**Claim:** in a heavy one-electron ion, both radial functions of the $1s$ state follow $r^\gamma$ from the nuclear surface out to the distance where mass and energy catch up with the Coulomb term.

The claim rests on a sound argument. With only the kinetic and Coulomb terms, the Dirac equation has no length scale, and its regular solution is a power with $\gamma=\sqrt{1-(Z/c)^2}$, where $c\approx137$ in atomic units. The test below solves the Dirac equation for one electron around a uniformly charged sphere with $Z=80$ and radius $R$. $P$ and $Q$ are the upper and lower radial functions, and the local exponent is $d\ln P/d\ln r$, or the same for $Q$.

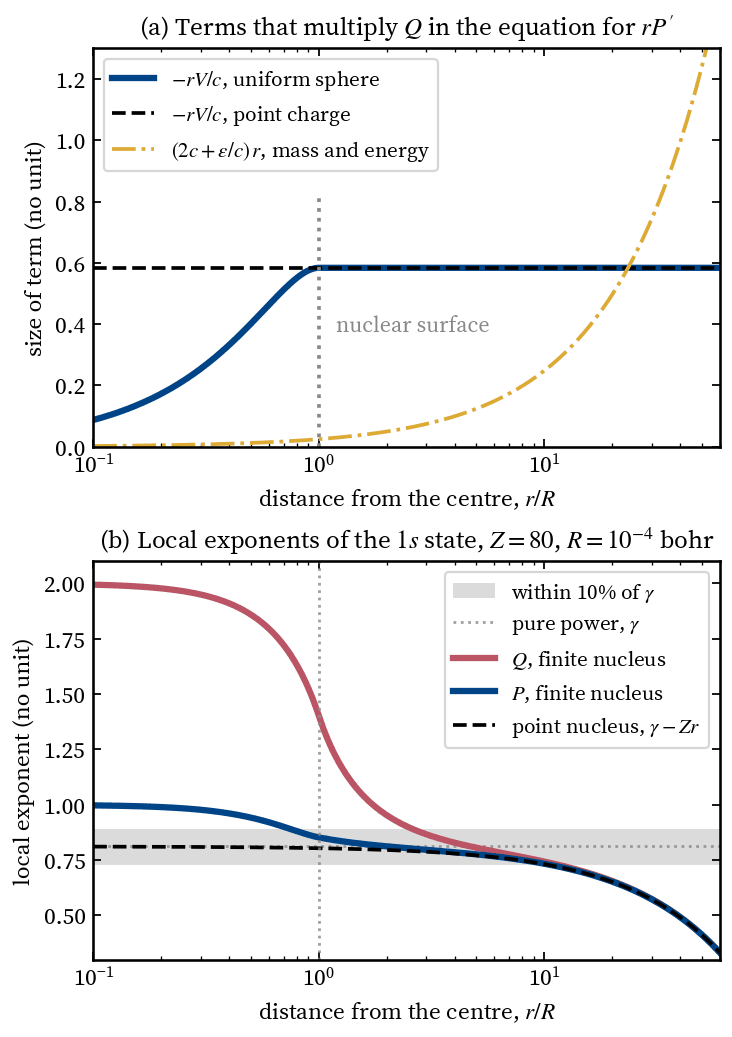

**The outer end.** Find where the yellow curve crosses the blue one in panel (a), and go straight down to panel (b). All three curves there have already dropped out of the grey band. The size of the drop follows from the equation for $P$, divided by $P$:

$$\frac{d\ln P}{d\ln r}=1+(\text{Coulomb term}+\text{mass-energy term})\,\frac{Q}{P}.$$

Well outside the nucleus, $Q/P$ is nearly constant at $(\gamma-1)c/Z\approx-0.32$. The Coulomb term alone lowers the exponent from 1 to $\gamma$. Where the yellow curve is equally high, it must lower the exponent by the same amount again, to $2\gamma-1\approx0.62$. That is 23% below $\gamma$.

For a 10% tolerance, the mass-energy term has to stay much smaller. At $r=10R$ the yellow curve stands at about 0.25, which costs $0.32\times0.25=0.08$, a tenth of $\gamma$. The pure power therefore ends near $10R$, with the yellow curve still less than half as high as the blue one.

**The inner end.** In panel (a), the potential is exactly Coulombic from the surface outwards. Now read the salmon curve in panel (b) at that surface: $Q$ is nowhere near the band. A Coulomb potential outside $R$ also admits the second solution, $r^{-\gamma}$, and matching to the interior requires some of it. At the surface this part has the opposite sign to the regular part; its relative size is about 3% in $P$ but 27% in $Q$. It fades relative to the regular part as $(R/r)^{2\gamma}$, so $Q$ joins the band only at about $2.6R$, whereas $P$ is in it already at the surface.

**The range.** For both functions, the local exponent is within 10% of $\gamma$ for

$$2.6R\lesssim r\lesssim10R,$$

a factor of about four in distance. Even there, no curve for the finite nucleus has a plateau. Each crosses the dotted line on a slope, at a point where the leftover $r^{-\gamma}$ part raises the exponent as much as mass and energy lower it. Agreement with $\gamma$ at one radius is thus no proof of a power law.

The two ends scale differently. The inner one moves with $R$, while the outer one stays near $r=0.1\gamma/Z$. The radius used here, $10^{-4}$ bohr or 5.29 fm, is a round value. A sphere with mercury's charge radius would have $R\approx7.06$ fm, which brings the outer end to about $7.6R$ and leaves a factor of only about three.

**A formula with a longer reach.** Keep the exponential and use $r^\gamma e^{-Zr}$, whose local exponent $\gamma-Zr$ is the black dashed curve. At the 10% level, it describes the exponent of $P$ from the surface, and that of $Q$ from about $3R$, out to the edge of the plot at $60R$. One extra factor removes the outer limit within the plotted range; the inner limit for $Q$ remains, because it comes from the nucleus.